\section*{Question}

I know the many-body Hamiltonian for bosons with a contact interaction. How does the Gross--Pitaevskii equation follow from it, and how do I get the Thomas--Fermi chemical potential, radii and energies when the trap is not isotropic? My example is a model of a strontium-84 condensate in a pancake trap: atomic mass 83.913 amu, an assumed scattering length of 123 bohr radii, a mean number of 10⁶ atoms, and trap frequencies $\omega/2\pi$ of 10 Hz in the plane and 50 Hz across it. Can I also bound the error of leaving out the kinetic energy?

\section*{Answer}

Take the mean of the Heisenberg equation to get the Gross--Pitaevskii equation, then drop its gradient term to get the Thomas--Fermi density. Two inequalities bound the resulting error in the energy.

\subsection*{Premises}

The field operator obeys $[\hat\Psi(\mathbf r),\hat\Psi^\dagger(\mathbf r')]=\delta(\mathbf r-\mathbf r')$ and $[\hat\Psi(\mathbf r),\hat\Psi(\mathbf r')]=0$. With $h_0=-\hbar^2\nabla^2/2m+V(\mathbf r)$, the Hamiltonian is
\begin{equation}
\hat H=\int d^3r\,\hat\Psi^\dagger h_0\hat\Psi+\frac g2\int d^3r\,\hat\Psi^\dagger\hat\Psi^\dagger\hat\Psi\hat\Psi .
\end{equation}

The gas is dilute, $na^3\ll1$, with $a>0$, and the contact coupling is matched to $a$ in first Born approximation. Two atoms have reduced mass $m/2$, so the potential $g\,\delta(\mathbf r)$ gives the unsymmetrised amplitude $f=-mg/(4\pi\hbar^2)$. With the convention $f\to-a$ at zero energy,
\begin{equation}
g=\frac{4\pi\hbar^2a}{m}.
\end{equation}

The mean-field premise is that normally ordered products factorise: with $\Phi=\langle\hat\Psi\rangle$, each $\hat\Psi$ is replaced by $\Phi$ and each $\hat\Psi^\dagger$ by $\Phi^*$. In a coherent state, where $\hat\Psi(\mathbf r)|\Phi\rangle=\Phi(\mathbf r)|\Phi\rangle$, this is an identity. The premise is that it holds throughout the evolution. The mean atom number is then $N=\int|\Phi|^2d^3r$.

\subsection*{From the Heisenberg equation to Gross--Pitaevskii}

The equation of motion is $i\hbar\,\partial_t\hat\Psi=[\hat\Psi,\hat H]$. The one-body part contributes $h_0\hat\Psi$. For the interaction, the product rule for commutators gives
\begin{equation}
[\hat\Psi(\mathbf r),\hat\Psi^\dagger(\mathbf r')\hat\Psi^\dagger(\mathbf r')]
=2\,\delta(\mathbf r-\mathbf r')\,\hat\Psi^\dagger(\mathbf r').
\end{equation}
The factor 2 cancels the $1/2$ in $\hat H$, so
\begin{equation}
i\hbar\,\partial_t\hat\Psi=h_0\hat\Psi+g\,\hat\Psi^\dagger\hat\Psi\hat\Psi .
\end{equation}
Taking the mean and factorising yields the Gross--Pitaevskii equation,
\begin{equation}
i\hbar\,\partial_t\Phi=\left(-\frac{\hbar^2\nabla^2}{2m}+V+g|\Phi|^2\right)\Phi .
\end{equation}

The same factorisation of $\langle\hat H\rangle$, with one integration by parts and $\Phi\to0$ at infinity, gives
\begin{equation}
E=\int d^3r\left(\frac{\hbar^2}{2m}|\nabla\Phi|^2+V|\Phi|^2+\frac g2|\Phi|^4\right)
=E_{\rm kin}+E_{\rm pot}+E_{\rm int}.
\end{equation}

For the ground state put $\Phi=\phi(\mathbf r)e^{-i\mu_Gt/\hbar}$, with $\phi\ge0$ the minimiser of $E$ at fixed $N$. Then
\begin{equation}
\left(-\frac{\hbar^2\nabla^2}{2m}+V+g\phi^2\right)\phi=\mu_G\phi .
\end{equation}
Multiplying by $\phi$ and integrating gives $\mu_GN=E_{\rm kin}+E_{\rm pot}+2E_{\rm int}$.

\subsection*{The Thomas--Fermi density}

Let $V=\frac m2\sum_i\omega_i^2x_i^2$, and define
\begin{equation}
\bar\omega=(\omega_x\omega_y\omega_z)^{1/3},\qquad a_{\rm ho}=\sqrt{\frac{\hbar}{m\bar\omega}} .
\end{equation}
Drop the gradient term and write $\mu$ for the chemical potential in this approximation. At each point either $\phi=0$ or $g\phi^2=\mu-V$. The density
\begin{equation}
n_0(\mathbf r)=\frac{\mu-V(\mathbf r)}g\ \text{ where }V<\mu,\qquad n_0=0\ \text{ elsewhere},
\end{equation}
is the one of lowest energy, as the first inequality below proves. It ends at $V=\mu$, an ellipsoid with semi-axes $R_i=\sqrt{2\mu/(m\omega_i^2)}$.

With $x_i=R_i\xi_i$ and $s^2=\sum_i\xi_i^2$, one has $V=\mu s^2$ and $n_0=(\mu/g)(1-s^2)$. Normalisation then reads
\begin{equation}
N=\frac\mu g R_xR_yR_z\,4\pi\int_0^1(1-s^2)s^2\,ds
=\frac{8\pi}{15}\frac\mu g\left(\frac{2\mu}{m\bar\omega^2}\right)^{3/2}.
\end{equation}
Set $u=2\mu/(\hbar\bar\omega)$. Then $\mu/g=u/(8\pi a\,a_{\rm ho}^2)$ and $2\mu/(m\bar\omega^2)=u\,a_{\rm ho}^2$, so $N=u^{5/2}a_{\rm ho}/(15a)$. Therefore
\begin{equation}
\mu=\frac{\hbar\bar\omega}2\left(\frac{15Na}{a_{\rm ho}}\right)^{2/5},\qquad
R_i=a_{\rm ho}\frac{\bar\omega}{\omega_i}\left(\frac{15Na}{a_{\rm ho}}\right)^{1/5}.
\end{equation}
In an isotropic trap $\bar\omega/\omega_i=1$, and all three radii coincide.

\subsection*{Energies}

Averages over $n_0$ are one-dimensional integrals:
\begin{equation}
\frac{E_{\rm pot}}N=\mu\,\frac{\int_0^1s^4(1-s^2)\,ds}{\int_0^1s^2(1-s^2)\,ds}=\frac37\mu,
\qquad
\frac{E_{\rm int}}N=\frac\mu2\,\frac{\int_0^1s^2(1-s^2)^2ds}{\int_0^1s^2(1-s^2)\,ds}=\frac27\mu .
\end{equation}
The total is
\begin{equation}
\frac{E_{\rm TF}}N=\frac57\mu .
\end{equation}
Since $\mu\propto N^{2/5}$ at fixed trap and $a$, differentiation gives $dE_{\rm TF}/dN=\frac57\cdot\frac75\,\mu=\mu$, as a chemical potential requires.

\subsection*{When may the gradient term be dropped?}

Put $\phi=\sqrt{\mu/g}\,f(\boldsymbol\xi)$ in the stationary equation and divide by $\mu$:
\begin{equation}
-\sum_i\varepsilon_i\frac{\partial^2f}{\partial\xi_i^2}+s^2f+f^3=\frac{\mu_G}\mu f,
\qquad
\varepsilon_i=\frac{\hbar^2}{2mR_i^2\mu}=\left(\frac{\hbar\omega_i}{2\mu}\right)^2 .
\end{equation}
Inserting $\mu$ gives $\varepsilon_i=(\omega_i/\bar\omega)^2(15Na/a_{\rm ho})^{-4/5}$. At fixed frequency ratios every $\varepsilon_i$ vanishes as $Na/a_{\rm ho}\to\infty$. In a pancake the largest is $\varepsilon_z$, so the condition is $2\mu\gg\hbar\omega_z$. The following two bounds show that $S=\sum_i\varepsilon_i\to0$ is sufficient.

\textbf{Lower bound.} Let $E_0[n]=\int(Vn+gn^2/2)\,d^3r$. For any density $n\ge0$ with $\int n\,d^3r=N$,
\begin{equation}
E_0[n]-E_{\rm TF}=\int(V+gn_0-\mu)(n-n_0)\,d^3r+\frac g2\int(n-n_0)^2d^3r .
\end{equation}
Here $\int(n-n_0)\,d^3r=0$ was used to insert $\mu$. In the first integral the bracket vanishes inside the ellipsoid. Outside, $n_0=0$ and both factors are non-negative. Hence $E_0[n]\ge E_{\rm TF}$, and because $E_{\rm kin}\ge0$, the Gross--Pitaevskii ground-state energy $E_G$ satisfies $E_G\ge E_{\rm TF}$.

\textbf{Upper bound.} Use the trial density $n\propto(1-s^2)^q$ on the same ellipsoid, with $q>1$ so that the kinetic energy is finite. Define
\begin{equation}
J_q=\int_0^1s^2(1-s^2)^q\,ds=\frac{\Gamma(3/2)\,\Gamma(q+1)}{2\,\Gamma(q+5/2)} .
\end{equation}
The gradient of $\sqrt n\propto(1-s^2)^{q/2}$ contributes $q^2\xi_i^2(1-s^2)^{q-2}/R_i^2$ along axis $i$, and the angular average of $\xi_i^2$ is $s^2/3$. The kinetic energy per atom is thus
\begin{equation}
\mu S\,\frac{q^2}{3J_q}\int_0^1s^4(1-s^2)^{q-2}ds=\mu S\,\frac{q(2q+3)}{4(q-1)} .
\end{equation}
The potential energy per atom is $3\mu/(2q+5)$ by the same Beta integrals. For the interaction, normalisation of $n_0$ gives $gN/(R_xR_yR_z)=8\pi\mu/15$, and the energy per atom is $\mu J_{2q}/(15J_q^2)$. The variational principle yields
\begin{equation}
\frac57\le\frac{E_G}{N\mu}\le B(q)=S\,\frac{q(2q+3)}{4(q-1)}+\frac3{2q+5}+\frac{J_{2q}}{15J_q^2}.
\end{equation}

Choose $q=1+\sqrt S$ and let $S\to0$. The first term of $B$ vanishes like $\sqrt S$, and the other two tend to $3/7$ and $2/7$. So $E_G/(N\mu)\to5/7$.

The separate energies follow too. Applied to the ground-state density, the lower-bound identity shows that both $E_{\rm kin}$ and $\frac g2\int(\phi^2-n_0)^2d^3r$ are at most $E_G-E_{\rm TF}$. The second fact and the triangle inequality give $E_{\rm int}/(N\mu)\to2/7$. Subtraction leaves $E_{\rm pot}/(N\mu)\to3/7$, and the relation for $\mu_GN$ gives $\mu_G/\mu\to1$.

\subsection*{Your pancake}

For the model gas of the question:
\begin{itemize}
\item The mean oscillator length is $a_{\rm ho}=$ 2.65 $\mu$m, and $Na/a_{\rm ho}=$ 2450.
\item The chemical potential is $\mu/h=$ 573 Hz, so that $2\mu/(\hbar\omega_z)=$ 22.9.
\item The semi-axes are 37.2 $\mu$m in the plane and 7.43 $\mu$m across it.
\item Per atom, $E_{\rm TF}/(Nh)=$ 409 Hz, of which 164 Hz is interaction energy.
\item The central density is 5.82 × 10¹³ cm$^{-3}$, which gives $n_0(0)a^3=$ 1.60 × 10⁻⁵ for the diluteness premise.
\end{itemize}

For the error bound, $S=$ 0.00206. The trial exponent $q=$ 1.3 gives $B(q)=$ 0.7313, against $5/7=$ 0.7143. The Gross--Pitaevskii ground-state energy of this model therefore lies above the Thomas--Fermi value by at most 2.4 percent.

Which trial exponent gives the tightest error bound, and how does it change with the atom number? The plot shows the largest possible excess of $E_G$ over $E_{\rm TF}$, in percent of $E_{\rm TF}$, against $q$ for your atom number and for ten times fewer and ten times more atoms, with the trap frequencies of 10 and 50 Hz and the scattering length held fixed. For your gas the minimum lies near $q=$ 1.3; with more atoms it becomes lower and moves towards $q=1$.

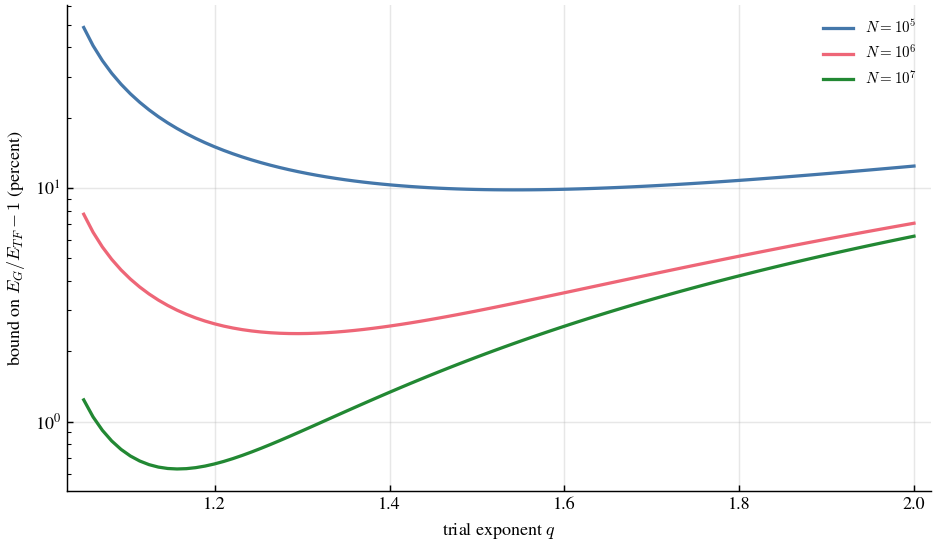

